# Appendix: Two-moment cavity free energy and entropy convergence

## 1. Premises and statement

The solvent is a classical, homogeneous, isotropic fluid at temperature $T$ and pressure $p$, with number density $\rho$ and radial distribution function $g(r)$ of its molecular centres; $\beta=1/k_BT$. The solute is hard and infinitely dilute. It excludes solvent centres from a region of temperature-independent volume $v$ and has no other interaction. Its excess chemical potential $\mu_{\rm ex}$ is measured from the ideal gas at the same temperature and solute number density.

Widom's insertion theorem gives $\beta\mu_{\rm ex}=-\ln\langle e^{-\beta\Delta U}\rangle$, where $\Delta U$ is the insertion energy and the average is over the pure solvent. The Boltzmann factor is 1 if the number $n$ of centres in $v$ is zero, and 0 otherwise. With $P_n$ the probability of finding $n$ centres,

$$\beta\mu_{\rm ex}=-\ln P_0. \tag{1}$$

By the definitions of $\rho$ and $g$, $\langle n\rangle=\rho v$ and $\langle n(n-1)\rangle=\rho^2\int_v\int_v g\,d\mathbf r\,d\mathbf r'$. The variance of $n$ is therefore

$$\sigma^2=\rho v+\rho^2\int_v\int_v\left[g(|\mathbf r-\mathbf r'|)-1\right]d\mathbf r\,d\mathbf r'. \tag{2}$$

Temperature derivatives are taken along an isobar:

$$s_{\rm ex}=-\left(\frac{\partial\mu_{\rm ex}}{\partial T}\right)_p,\qquad \alpha=-\left(\frac{\partial\ln\rho}{\partial T}\right)_p,\qquad \lambda=\left(\frac{\partial\ln\sigma^2}{\partial T}\right)_p.$$

Each of the two routes below leads, under its own premises, to

$$\beta\mu_{\rm ex}=A+L,\qquad A=\frac{\rho^2v^2}{2\sigma^2},\qquad L=\frac12\ln(2\pi\sigma^2), \tag{3}$$

$$\frac{s_{\rm ex}}{k_B}=A\left[(2\alpha+\lambda)T-1\right]-L-\frac{\lambda T}{2}. \tag{4}$$

We call the term proportional to $A$ the leading entropy. For a family of solutes with temperature-independent variances ($\lambda=0$), it vanishes for every size at a temperature $T^*$ that satisfies

$$2\alpha(T^*)\,T^*=1. \tag{5}$$

This common zero is what entropy convergence means here.

## 2. Route A: maximum entropy of the occupancy

Give every occupancy $n=0,1,2,\dots$ the same prior weight, and choose the distribution that maximises the information entropy $H=-\sum_nP_n\ln P_n$ subject to

$$\sum_nP_n=1,\qquad \sum_n nP_n=\rho v,\qquad \sum_n n^2P_n=\sigma^2+\rho^2v^2.$$

With Lagrange multipliers $a$ and $b$ for the two moments, stationarity requires $\ln P_n+an+bn^2$ to be independent of $n$. Hence

$$P_n=\frac{e^{-an-bn^2}}{Z},\qquad Z=\sum_n e^{-an-bn^2}. \tag{6}$$

This stationary point is the maximum. For any other distribution $Q_n$ with the same moments, Gibbs' inequality gives

$$-\sum_nQ_n\ln Q_n\le-\sum_nQ_n\ln P_n=\ln Z+a\langle n\rangle+b\langle n^2\rangle,$$

and the right side is the entropy of $P_n$. Since $P_0=1/Z$, equation (1) becomes $\beta\mu_{\rm ex}=\ln Z$.

Now take $b>0$ and replace the sum by an integral over the whole real line. Completing the square gives

$$Z=\int_{-\infty}^{\infty}e^{-an-bn^2}dn=\sqrt{\frac{\pi}{b}}\;e^{a^2/4b}.$$

The moment conditions read

$$\rho v=-\frac{\partial\ln Z}{\partial a}=-\frac{a}{2b},\qquad \sigma^2=\frac{\partial^2\ln Z}{\partial a^2}=\frac1{2b},$$

so $b=1/2\sigma^2$ and $a=-\rho v/\sigma^2$. Then $a^2/4b=A$ and $\tfrac12\ln(\pi/b)=L$, which establishes (3).

At fixed $v$, the definitions of $\alpha$ and $\lambda$ give $\partial A/\partial T=-(2\alpha+\lambda)A$ and $\partial L/\partial T=\lambda/2$. Differentiating $\mu_{\rm ex}=k_BT(A+L)$ yields

$$\frac{s_{\rm ex}}{k_B}=-(A+L)+(2\alpha+\lambda)TA-\frac{\lambda T}{2},$$

which is (4). For $\lambda=0$ the leading entropy is $k_BA(2\alpha T-1)$. The solute enters through the positive factor $A$, while the bracket is a property of the solvent, and (5) follows.

## 3. Route B: work done on a harmonic density field

Divide a large open region of solvent into $M$ cells of volume $\omega$, such that $v$ is a union of cells. Let $x_i$ be the deviation of the occupancy of cell $i$ from $\rho\omega$. Let the vector $\mathbf e$ have entries 1 inside $v$ and 0 outside, so that $n=\rho v+\mathbf e^{\mathsf T}\mathbf x$.

Take the $x_i$ to be continuous and unbounded, with Boltzmann weight $e^{-\beta F}$ and harmonic free energy

$$F(\mathbf x)=\tfrac12\,\mathbf x^{\mathsf T}K\mathbf x,$$

where $K$ is symmetric and positive definite. By equipartition the covariance matrix is $C=k_BT\,K^{-1}$. We fix $K$ by matching $C$ to the pair correlations of the solvent:

$$C_{ij}=\rho\omega\,\delta_{ij}+\rho^2\int_i\int_j(g-1)\,d\mathbf r\,d\mathbf r'.$$

Summing over the cells inside $v$ reproduces (2), so $\mathbf e^{\mathsf T}C\mathbf e=\sigma^2$.

Identify $P_0$ with the probability density of $n$ at zero, multiplied by the unit spacing of $n$. It is then a ratio of constrained and free partition functions:

$$P_0=\frac{\int d\mathbf x\;\delta(\mathbf e^{\mathsf T}\mathbf x+\rho v)\,e^{-\beta F}}{\int d\mathbf x\;e^{-\beta F}}. \tag{7}$$

**Least work.** The minimum of $F$ under the constraint satisfies $K\mathbf x=\zeta\mathbf e$, where the multiplier $\zeta$ is a uniform force on the cells inside $v$. Thus $\mathbf x=\beta\zeta C\mathbf e$, and the constraint fixes $\beta\zeta\sigma^2=-\rho v$. The displacement and its cost are

$$\bar{\mathbf x}=-\frac{\rho v}{\sigma^2}\,C\mathbf e,\qquad W=F(\bar{\mathbf x})=\tfrac12K_v(\rho v)^2,\qquad K_v=\frac{k_BT}{\sigma^2}. \tag{8}$$

Here $K_v$ is the stiffness against changing the number of molecules in $v$, and $W=k_BTA$.

**Fluctuations.** Write $\mathbf x=\bar{\mathbf x}+\mathbf y$ with $\mathbf e^{\mathsf T}\mathbf y=0$. The cross term $\mathbf y^{\mathsf T}K\bar{\mathbf x}=\zeta\,\mathbf e^{\mathsf T}\mathbf y$ vanishes, so $F=W+F(\mathbf y)$. In the coordinates $\mathbf z=C^{-1/2}\mathbf y$ one has $\beta F(\mathbf y)=|\mathbf z|^2/2$. Rotate them so that the first axis lies along $C^{1/2}\mathbf e$, a vector of length $\sigma$. The delta function becomes $\delta(\sigma z_1)=\delta(z_1)/\sigma$.

The Jacobian and the other $M-1$ integrals cancel between the numerator and denominator of (7). The first coordinate contributes $1/\sigma$ to the numerator and $\sqrt{2\pi}$ to the denominator, leaving

$$P_0=\frac{e^{-\beta W}}{\sqrt{2\pi\sigma^2}}.$$

With (1), $\mu_{\rm ex}=W+k_BTL$, which is (3). The logarithm is the cost of freezing one collective coordinate.

**Entropy.** The stiffness changes at the relative rate $1/T-\lambda$, and the squared displacement $(\rho v)^2$ at the relative rate $-2\alpha$. Therefore

$$-\frac{\partial W}{\partial T}=-W\left(\frac1T-\lambda\right)+2\alpha W.$$

Adding the contribution $-k_B(L+\lambda T/2)$ of the frozen coordinate gives (4). For $\lambda=0$ the stiffness is proportional to $T$ and contributes an entropy $-W/T$. Thermal expansion changes the number of molecules to be expelled and contributes $2\alpha W$. The two cancel when (5) holds, whatever the value of $W$.

## 4. What each route assumes

**Route A** assumes equal prior weights, takes two moments as the entire information, and replaces the occupancy sum by an integral. The prior affects the answer. With prior weights $1/n!$, the terms of (6) acquire a factor $1/n!$. For an ideal gas ($g=1$, $\sigma^2=\rho v$) the moment conditions are then met by $b=0$ and $e^{-a}=\rho v$, which is the Poisson law with $\beta\mu_{\rm ex}=\rho v$. From the same moments, (3) gives $\tfrac12\rho v+\tfrac12\ln(2\pi\rho v)$, and the ratio of the two results tends to 2 as $\rho v$ grows.

**Route B** assumes that the free energy remains harmonic up to the displacement (8). This makes the cell occupancies jointly Gaussian, a stronger premise than a Gaussian form for their sum. In return it supplies the mean density change $\bar{\mathbf x}$ around the cavity.

Route B also imposes one constraint on the total occupancy. Because Gaussian occupancies can be negative, this constraint does not empty each cell. Let $C_{\rm in}$ be the block of $C$ for the $m=v/\omega$ inner cells, and $\mathbf u$ the vector of $m$ ones. Emptying each of them takes the least work

$$W'=\tfrac12k_BT(\rho\omega)^2\,\mathbf u^{\mathsf T}C_{\rm in}^{-1}\mathbf u.$$

The Cauchy–Schwarz inequality $m^2\le(\mathbf u^{\mathsf T}C_{\rm in}\mathbf u)(\mathbf u^{\mathsf T}C_{\rm in}^{-1}\mathbf u)$, with $\mathbf u^{\mathsf T}C_{\rm in}\mathbf u=\sigma^2$, gives $W'\ge W$.

**Both routes** treat $n$ as continuous, which excludes the limit $v\to0$. A region too small to hold two centres has $P_0=1-\rho v$, so $\mu_{\rm ex}\to0$, whereas $\sigma^2=\rho v(1-\rho v)$ sends $L$ to $-\infty$.

**Convergence** needs a further premise on $\lambda$, which neither route derives. If $\lambda$ is nonzero but common to all solutes, the common zero moves to $(2\alpha+\lambda)T=1$. For regions much larger than the correlation length, the compressibility theorem gives $\sigma^2=\rho^2vk_BT\kappa_T$, with $\kappa_T$ the isothermal compressibility. Then $W=v/2\kappa_T$, and the leading entropy vanishes where $\kappa_T$ is stationary in $T$.

Even for $\lambda=0$, the full entropies at $T^*$ retain the size-dependent values $-k_BL$. By (4), those of two solutes cross where

$$2\alpha T-1=\frac{L_2-L_1}{A_2-A_1}. \tag{9}$$

If $A$ and $L$ both grow with size, the right side is positive. If also $\alpha T$ increases with $T$, any solution of (9) therefore lies above $T^*$.

## 5. A model of water compressed to 5 kbar

Consider a model fluid on the isobar $p=$ 500 MPa, assumed to remain in one phase. The pressure enters (3) through $\rho$ and $\sigma^2$. All material parameters below are assumed, and the results belong to the model.

At $T_0=$ 300 K, assume a density $\rho_0=$ 38 nm⁻³. Assume also $\alpha=\alpha_0+\alpha_1(T-T_0)$, with $\alpha_0=$ 4.0 × 10⁻⁴ K⁻¹ and $\alpha_1=$ 5.0 × 10⁻⁷ K⁻². Integration gives

$$\rho=\rho_0\exp\left[-\alpha_0(T-T_0)-\tfrac12\alpha_1(T-T_0)^2\right].$$

For constant $\lambda$, the condition $(2\alpha+\lambda)T=1$ is a quadratic with the positive root

$$T=\frac{1}{q+\sqrt{q^2+2\alpha_1}},\qquad q=\alpha_0-\alpha_1T_0+\frac{\lambda}{2}.$$

With $\lambda=0$ this gives $T^*=$ 781 K. The value depends on the expansivity along the chosen isobar: convergence at 400 K would require $\alpha=$ 0.00125 K⁻¹, whereas the model has 4.50 × 10⁻⁴ K⁻¹ there. An assumed common $\lambda=$ 5.0 × 10⁻⁴ K⁻¹ lowers the zero to 618 K.

The table evaluates (3) and (4) for three spheres of exclusion radius $R$, with assumed temperature-independent variances.

| $R$ (nm) | $\sigma^2$ | $\rho v$ at $T_0$ | $\beta\mu_{\rm ex}$ at $T_0$ | $s_{\rm ex}/k_B$ at $T_0$ | $s_{\rm ex}/k_B$ at $T^*$ |
|---|---|---|---|---|---|
| 0.25 | 0.5 | 2.49 | 6.76 | −5.27 | −0.572 |
| 0.30 | 0.8 | 4.30 | 12.4 | −9.58 | −0.807 |
| 0.35 | 1.1 | 6.82 | 22.1 | −17.1 | −0.967 |

The continuum step can be checked on the smallest sphere at $T_0$. Summed over the integers with the multipliers of Section 2, distribution (6) has mean 2.487 and variance 0.5010, each within one percent of its prescribed value.

The entropy difference between the smallest and largest spheres falls from 11.8 $k_B$ at $T_0$ to 0.394 $k_B$ at $T^*$. By (9), the full entropies first cross at 817 K for the two smaller spheres and at 794 K for the two larger ones. In this model the leading entropies thus share one zero, while the full entropies cross pairwise at distinct temperatures above it.

The step from the common zero (5) to the crossings (9) is shown in the figure, which plots the entropy (4) and its leading term near $T^*$ for the three spheres of the table, with $\lambda=0$ and $p=$ 500 MPa. The leading entropies all pass through zero at $T^*=$ 781 K. Each full entropy lies lower by its own constant $k_BL$, which spreads the single intersection into three, between 794 K and 817 K.

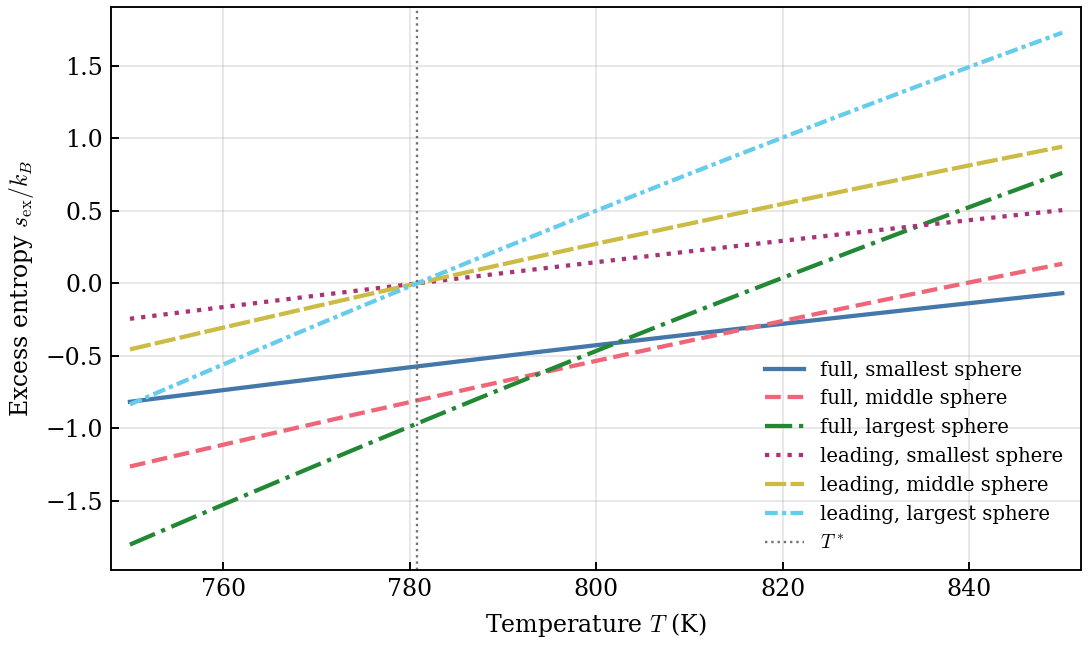

